\section*{Alloy composition from competing silane and germane adsorption}

A $\mathrm{Si}_{1-x}\mathrm{Ge}_x$ film that grows by irreversible adsorption of silane, $\mathrm{SiH_4}$, and germane, $\mathrm{GeH_4}$, on a surface partly covered with hydrogen has a Ge fraction $x$ given by
\begin{equation}
\frac{x}{1-x}=\frac{S_{\mathrm{Ge}}\,p_{\mathrm{Ge}}}{S_{\mathrm{Si}}\,p_{\mathrm{Si}}}\,
\sqrt{\frac{M_{\mathrm{Si}}}{M_{\mathrm{Ge}}}}\;(1-\theta)^{\,n_{\mathrm{Ge}}-n_{\mathrm{Si}}}.
\label{eq:result}
\end{equation}
The label $i=\mathrm{Si},\mathrm{Ge}$ refers to the precursor: $p_i$ is its partial pressure, $M_i$ the mass of one molecule, $S_i$ its reaction probability on the hydrogen-free surface and $n_i$ its site order. The fraction of surface sites that carry hydrogen is $\theta$. We abbreviate $u=1-\theta$, $\Delta n=n_{\mathrm{Ge}}-n_{\mathrm{Si}}$ and $Q=x/(1-x)$.

\paragraph{On the premises.}
The derivation holds for the model defined by six statements.
\begin{enumerate}
\item The gas is ideal, and the molecules that approach the surface have a Maxwell distribution at the surface temperature $T$. The pressures $p_i>0$ are those directly above the surface.
\item The top layer has $N_s$ atoms per unit area, each with one adsorption site that is empty or holds one H atom. All arrangements of the hydrogen at a given $\theta$ are equally probable. Atoms buried under the top layer are immobile.
\item An arriving molecule meets one group of $n_i\ge1$ sites. If all of them are empty it reacts with probability $S_i>0$; in every other case it returns to the gas. Both $S_i$ and $n_i$ are constants, independent of coverage, composition and temperature.
\item Adsorption is irreversible: a molecule that has reacted leaves its Si or Ge atom in the solid. It decomposes at once, and its four H atoms spread over the empty sites.
\item Hydrogen is not buried. It leaves as $\mathrm{H_2}$ from pairs of neighbouring occupied sites, with a rate constant independent of composition.
\item Growth is steady: the coverage and the composition of the top layer do not change with time.
\end{enumerate}

\paragraph{On the square root of the masses.}
A pressure has to be converted into a rate of arrival before it can be compared with a rate of growth. By premise 1 the number density of species $i$ is $p_i/k_BT$, with $k_B$ the Boltzmann constant, and the velocity component $v$ towards the surface has the normalised distribution
\begin{equation}
f_i(v)=\sqrt{\frac{M_i}{2\pi k_BT}}\,\exp\!\left(-\frac{M_iv^2}{2k_BT}\right).
\end{equation}
Molecules with $v>0$ reach the surface within a time $dt$ if they start within a distance $v\,dt$ of it. The number that arrive per unit area and time is therefore
\begin{equation}
\Phi_i=\frac{p_i}{k_BT}\int_0^\infty v\,f_i(v)\,dv
=\frac{p_i}{k_BT}\sqrt{\frac{M_i}{2\pi k_BT}}\;\frac{k_BT}{M_i}
=\frac{p_i}{\sqrt{2\pi M_ik_BT}},
\label{eq:flux}
\end{equation}
where the integral follows from the substitution $w=M_iv^2/2k_BT$, for which $v\,dv=(k_BT/M_i)\,dw$. The mass is that of the whole molecule, hydrogen included, because the molecule is the object that moves through the gas. In the ratio of the two fluxes the common temperature cancels:
\begin{equation}
\frac{\Phi_{\mathrm{Ge}}}{\Phi_{\mathrm{Si}}}=\frac{p_{\mathrm{Ge}}}{p_{\mathrm{Si}}}\sqrt{\frac{M_{\mathrm{Si}}}{M_{\mathrm{Ge}}}}.
\label{eq:fluxratio}
\end{equation}
At equal pressures the heavier molecule arrives less often, which is why the mass ratio stands inverted relative to the pressure ratio.

\paragraph{On the power of $1-\theta$.}
Take $N$ sites, of which $N_H=\theta N$ carry hydrogen. There are $\binom{N}{N_H}$ arrangements, equally probable by premise 2. Those that leave $n$ specified sites empty place all the hydrogen on the other $N-n$ sites, and their number is $\binom{N-n}{N_H}$. The probability of finding the group empty is the quotient,
\begin{equation}
P_n=\frac{\binom{N-n}{N_H}}{\binom{N}{N_H}}
=\prod_{j=0}^{n-1}\frac{N(1-\theta)-j}{N-j}
\;\longrightarrow\;(1-\theta)^n .
\label{eq:block}
\end{equation}
The limit is $N\to\infty$ at fixed $n$ and $\theta$, in which each of the $n$ factors tends to $1-\theta$; we take the surface to be large in this sense. By premise 3 the rate of adsorption per unit area is the flux, times the probability of an empty group, times the probability of reaction on it:
\begin{equation}
R_i=\Phi_i\,S_i\,u^{n_i}=N_s\,a_i\,u^{n_i},
\qquad a_i\equiv\frac{S_i\Phi_i}{N_s}.
\label{eq:rate}
\end{equation}
Here $a_i$ is the adsorption rate per site of the hydrogen-free surface. The reaction probability per arriving molecule on the covered surface is $S_iu^{n_i}$, so inserting that quantity for $S_i$ in Eq.~(\ref{eq:result}) would count the blocking twice.

\paragraph{On what the site order counts.}
The order $n_i$ counts the sites that must be empty for the entry step. The sites that take up hydrogen afterwards, under premise 4, do not enter it, because the molecule is by then committed to the film.

The equality of the exponent with this count rests on premise 2, as two sites show. Let $s_1$ and $s_2$ be their occupation numbers, each $0$ or $1$ with mean $\theta$. Expanding the product gives, for any statistics,
\begin{equation}
P_2=\langle(1-s_1)(1-s_2)\rangle=(1-\theta)^2+C,
\qquad C=\langle s_1s_2\rangle-\theta^2 .
\label{eq:pair}
\end{equation}
Random occupation has $C=0$. If hydrogen instead occupied the two sites of each pair together, then $s_1=s_2$, $\langle s_1s_2\rangle=\theta$ and $C=\theta(1-\theta)$, so that $P_2=1-\theta$. A molecule needing both sites of such a pair would have the exponent 1. We keep random occupation from here on.

\paragraph{On the step from adsorption rates to film composition.}
The top layer need not have the composition of the film, so the step needs a balance of atoms. Let $y$ be the Ge fraction of the top layer and $x_b$ that of the material being buried under it. Each reacting molecule adds one atom (premise 4), and the top layer holds a fixed number of atoms (premise 2). Atoms are therefore buried at the total rate
\begin{equation}
G=R_{\mathrm{Si}}+R_{\mathrm{Ge}}
\end{equation}
per unit area. The top layer gains Ge by adsorption, loses it by burial, and returns none to the gas:
\begin{equation}
N_s\frac{dy}{dt}=R_{\mathrm{Ge}}-x_b\,G .
\label{eq:top}
\end{equation}
Irreversibility enters here, as the absence of a desorption term. In the steady state the left side vanishes and $x_b$ is the film composition $x$, whence
\begin{equation}
x=\frac{R_{\mathrm{Ge}}}{G},\qquad
1-x=\frac{R_{\mathrm{Si}}}{G},\qquad
Q=\frac{R_{\mathrm{Ge}}}{R_{\mathrm{Si}}}.
\label{eq:x}
\end{equation}
No relation between $y$ and $x_b$ was needed. A preference of Ge for the top layer sets the value of $y$ that accompanies a given $x$, and with the constant $S_i$ of premise 3 it leaves the steady $x$ unchanged. Integrated over time, Eq.~(\ref{eq:top}) shows that the Ge adsorbed but not buried amounts to $N_s[y(t)-y(0)]$ per unit area. This is at most one atomic layer, since $0\le y\le1$.

\paragraph{On assembling the result.}
Insert Eq.~(\ref{eq:rate}) into the last of Eqs.~(\ref{eq:x}) and use Eq.~(\ref{eq:fluxratio}):
\begin{equation}
Q=Q_0\,u^{\Delta n},\qquad
Q_0=\frac{a_{\mathrm{Ge}}}{a_{\mathrm{Si}}}
=\frac{S_{\mathrm{Ge}}\,p_{\mathrm{Ge}}}{S_{\mathrm{Si}}\,p_{\mathrm{Si}}}\sqrt{\frac{M_{\mathrm{Si}}}{M_{\mathrm{Ge}}}},
\qquad x=\frac{Q}{1+Q}.
\label{eq:Q}
\end{equation}
This is Eq.~(\ref{eq:result}). The site density has cancelled, and the desorption law of premise 5 has not been used. The composition in the absence of blocking is $x_0=Q_0/(1+Q_0)$.

\paragraph{On the cancellation of site blocking.}
For $0<\theta<1$ we have $\ln u<0$, and $\ln(Q/Q_0)=\Delta n\,\ln u$ vanishes if and only if $\Delta n=0$. With equal orders, hydrogen slows both channels by the same factor and $x=x_0$ at every such coverage. With unequal orders it favours the precursor that needs fewer sites: $n_{\mathrm{Ge}}<n_{\mathrm{Si}}$ gives $x>x_0$, and the reverse inequality gives $x<x_0$.

\paragraph{On the coverage, which the same gas determines.}
Each reacting molecule supplies four H atoms. Two neighbouring sites are both occupied with probability $\theta^2$, by the counting of Eq.~(\ref{eq:block}) with empty and occupied sites interchanged. We write the loss of H \emph{atoms} per unit area and time as $N_sk\theta^2$, so that $k$ includes the number of pairs per site and the two atoms in each $\mathrm{H_2}$. We take $k$ to have the Arrhenius form, with constant prefactor $\nu$ and activation energy $E_d$. The hydrogen balance is then
\begin{equation}
\frac{d\theta}{dt}=g(u)\equiv4\left(a_{\mathrm{Si}}u^{n_{\mathrm{Si}}}+a_{\mathrm{Ge}}u^{n_{\mathrm{Ge}}}\right)-k(1-u)^2,
\qquad k=\nu\,e^{-E_d/k_BT}.
\label{eq:H}
\end{equation}
At the ends of the interval, $g(0)=-k<0$ and $g(1)=4(a_{\mathrm{Si}}+a_{\mathrm{Ge}})>0$. In between, the supply rises with $u$ and the loss falls, so $g$ increases strictly and has one zero in $0<u<1$. Because $du/dt=-g(u)$, a value of $u$ above the zero decreases and a value below it increases. The steady coverage is thus unique and stable, and it lies in the range for which the cancellation criterion was proved.

At this zero the bracket in Eq.~(\ref{eq:H}) equals $G/N_s$, the growth rate in atomic layers per unit time, so that
\begin{equation}
\frac{G}{N_s}=\frac{k\,\theta^2}{4}<\frac{k}{4}.
\label{eq:G}
\end{equation}
As $\theta\to1$ the growth rate approaches a ceiling set by hydrogen desorption, and the two precursors divide this total between them according to Eq.~(\ref{eq:Q}).

\paragraph{On the apparent proportionality to the pressure ratio.}
Equation~(\ref{eq:result}) makes $Q$ proportional to $p_{\mathrm{Ge}}/p_{\mathrm{Si}}$ at fixed $\theta$, but a change of either pressure also moves $\theta$. To include this, take the logarithmic differential of the condition $g=0$. By Eq.~(\ref{eq:x}) the two supply terms carry the weights $1-x$ and $x$, and on the loss side $d\ln\theta=-(u/\theta)\,d\ln u$:
\begin{equation}
(1-x)\,d\ln a_{\mathrm{Si}}+x\,d\ln a_{\mathrm{Ge}}+\bar n\,d\ln u
=d\ln k-\frac{2u}{\theta}\,d\ln u ,
\end{equation}
where $\bar n=(1-x)\,n_{\mathrm{Si}}+x\,n_{\mathrm{Ge}}$ is the mean order. Collecting the terms in $d\ln u$ gives
\begin{equation}
d\ln u=\frac{d\ln k-(1-x)\,d\ln a_{\mathrm{Si}}-x\,d\ln a_{\mathrm{Ge}}}{D},
\qquad D=\bar n+\frac{2u}{\theta}>0 .
\label{eq:du}
\end{equation}
From Eq.~(\ref{eq:Q}), $d\ln Q=d\ln a_{\mathrm{Ge}}-d\ln a_{\mathrm{Si}}+\Delta n\,d\ln u$, and at fixed temperature $d\ln a_i=d\ln p_i$. With the identities $\bar n-x\,\Delta n=n_{\mathrm{Si}}$ and $\bar n+(1-x)\Delta n=n_{\mathrm{Ge}}$, the pressure exponents become
\begin{equation}
\gamma_{\mathrm{Ge}}\equiv\frac{\partial\ln Q}{\partial\ln p_{\mathrm{Ge}}}
=1-\frac{x\,\Delta n}{D}=\frac{n_{\mathrm{Si}}+2u/\theta}{D},
\label{eq:gGe}
\end{equation}
\begin{equation}
\gamma_{\mathrm{Si}}\equiv\frac{\partial\ln Q}{\partial\ln p_{\mathrm{Si}}}
=-1-\frac{(1-x)\Delta n}{D}=-\frac{n_{\mathrm{Ge}}+2u/\theta}{D}.
\label{eq:gSi}
\end{equation}
More germane thus raises $x$ and more silane lowers it, whatever the orders. For equal orders the exponents are $+1$ and $-1$. If both pressures are scaled together, the exponent is their sum,
\begin{equation}
\gamma_{\mathrm{Ge}}+\gamma_{\mathrm{Si}}=-\frac{\Delta n}{D}.
\label{eq:sum}
\end{equation}
The composition is therefore independent of the total pressure, at a fixed gas mixture, if and only if the orders are equal.

\paragraph{On the temperature, which is absent from the formula.}
At fixed pressures Eq.~(\ref{eq:flux}) gives $d\ln a_i=-\tfrac12\,d\ln T$ for both species, and the Arrhenius form gives $d\ln k=(E_d/k_BT)\,d\ln T$. The ratio $Q_0$ does not change, so the whole effect comes through Eq.~(\ref{eq:du}). Using $dx=x(1-x)\,d\ln Q$, we find
\begin{equation}
\frac{\partial x}{\partial T}=\frac{x(1-x)}{T}\,\frac{\Delta n}{D}\left(\frac{E_d}{k_BT}+\frac12\right).
\label{eq:T}
\end{equation}
For $E_d>0$ heating frees sites and moves $x$ towards $x_0$. With unequal orders the composition depends on temperature even though both $S_i$ are constant.

\paragraph{On a case that closes in elementary form.}
Assume the orders $n_{\mathrm{Si}}=2$ and $n_{\mathrm{Ge}}=1$. The condition $g=0$ becomes the quadratic
\begin{equation}
(4a_{\mathrm{Si}}-k)\,u^2+(4a_{\mathrm{Ge}}+2k)\,u-k=0,
\end{equation}
whose discriminant is $16\,[a_{\mathrm{Ge}}^2+k(a_{\mathrm{Si}}+a_{\mathrm{Ge}})]$. Solving it for $1/u$ and taking the positive square root yields
\begin{equation}
u=\frac{k}{k+2a_{\mathrm{Ge}}+2\sqrt{a_{\mathrm{Ge}}^2+k\,(a_{\mathrm{Si}}+a_{\mathrm{Ge}})}} .
\label{eq:u}
\end{equation}
This value lies between 0 and 1 and is therefore the unique steady state.

The empty fraction can also be traded for the composition. Equation~(\ref{eq:Q}) with $\Delta n=-1$ gives $u=(a_{\mathrm{Ge}}/a_{\mathrm{Si}})(1-x)/x$. Equations~(\ref{eq:rate}), (\ref{eq:x}) and (\ref{eq:G}) give $a_{\mathrm{Ge}}u/x=k\theta^2/4$. Substituting the first relation into the second leads to
\begin{equation}
\frac{x^2}{1-x}=\frac{\Lambda}{\theta^2},
\qquad\Lambda=\frac{4a_{\mathrm{Ge}}^2}{k\,a_{\mathrm{Si}}}\propto\frac{p_{\mathrm{Ge}}^2}{p_{\mathrm{Si}}}.
\label{eq:sat}
\end{equation}
On a strongly hydrogenated surface, $\theta\to1$, the composition is thus governed by $p_{\mathrm{Ge}}^2/p_{\mathrm{Si}}$. Setting $\theta=1$ in Eq.~(\ref{eq:sat}) and solving for the positive root gives
\begin{equation}
x_{\mathrm{sat}}=\tfrac12\left(\sqrt{\Lambda^2+4\Lambda}-\Lambda\right).
\label{eq:xsat}
\end{equation}
This is a lower bound on $x$, because $\theta<1$ and $x^2/(1-x)$ increases on $0<x<1$.

\paragraph{Numerical illustration: Ge-rich growth on a strongly hydrogenated surface.}
Let $T=673$~K, $p_{\mathrm{Si}}=1$~Pa and $p_{\mathrm{Ge}}=0.1$~Pa, with the molecular masses $M_{\mathrm{Si}}=32.12$~amu and $M_{\mathrm{Ge}}=76.66$~amu. The surface is a model with the assumed orders $n_{\mathrm{Si}}=2$ and $n_{\mathrm{Ge}}=1$ and the assumed parameters $S_{\mathrm{Si}}=0.002$, $S_{\mathrm{Ge}}=0.01$, $N_s=6$~nm$^{-2}$, $\nu=10^{13}$~s$^{-1}$ and $E_d=1.8$~eV. The coverages, compositions and growth rate that follow belong to this model.

Equation~(\ref{eq:flux}) gives the fluxes $\Phi_{\mathrm{Si}}=1.79 \times 10^{4}$~nm$^{-2}$\,s$^{-1}$ and $\Phi_{\mathrm{Ge}}=1160$~nm$^{-2}$\,s$^{-1}$. The adsorption rates per site of the hydrogen-free surface, defined in Eq.~(\ref{eq:rate}), are then $a_{\mathrm{Si}}=5.97$~s$^{-1}$ and $a_{\mathrm{Ge}}=1.93$~s$^{-1}$, against a desorption constant $k=0.332$~s$^{-1}$. With the mass factor $\sqrt{M_{\mathrm{Si}}/M_{\mathrm{Ge}}}=0.647$ we obtain $Q_0=0.324$. Without blocking, or with equal orders, the film would be Si-rich, with $x_0=0.245$.

Equation~(\ref{eq:u}) gives $u=0.0359$, that is, $\theta=0.964$. The blocking factor in Eq.~(\ref{eq:result}) is $1/u=27.9$, so that
\begin{equation}
\frac{x}{1-x}=9.02,\qquad x=0.900.
\end{equation}
The lower bound of Eq.~(\ref{eq:xsat}), with $\Lambda=7.55$, is $x_{\mathrm{sat}}=0.894$. By Eq.~(\ref{eq:G}) the film grows at $0.0771$ atomic layers per second, under a ceiling of $0.0829$ layers per second.

The pressure exponents of Eqs.~(\ref{eq:gGe}) and (\ref{eq:gSi}) are $\gamma_{\mathrm{Ge}}=1.77$ and $\gamma_{\mathrm{Si}}=-0.915$, and their sum, Eq.~(\ref{eq:sum}), is $0.852$. Doubling both pressures at the same mixture and solving Eq.~(\ref{eq:u}) again raises the Ge fraction to $0.943$, while Eq.~(\ref{eq:T}) gives $\partial x/\partial T=-0.00359$~K$^{-1}$ at the original pressures. Germane makes up $9.09$\,\% of the precursor gas and supplies $90.0$\,\% of the atoms of the model film; the rise from $x_0=0.245$ to $x=0.900$ is the effect of the unequal site orders.

By Eq.~(\ref{eq:T}), heating frees sites and moves $x$ towards $x_0$; the figure follows this change by plotting $x$ from Eqs.~(\ref{eq:Q}) and (\ref{eq:u}) against $T$, at $p_{\mathrm{Si}}=1$~Pa and $p_{\mathrm{Ge}}=0.1$~Pa and with the same model parameters. At low temperature the surface is almost fully hydrogenated, and the film is Ge-rich and lies close to the lower bound $x_{\mathrm{sat}}$ of Eq.~(\ref{eq:xsat}). As hydrogen desorbs faster, $x$ leaves this bound and levels off towards the Si-rich value $x_0=0.245$, which does not depend on temperature.

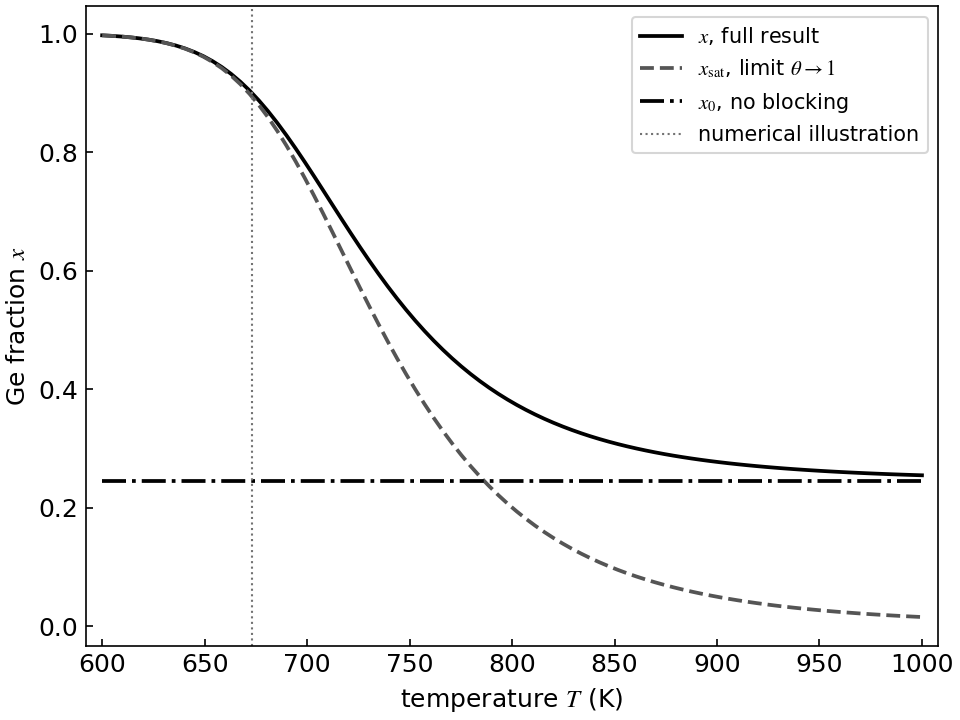

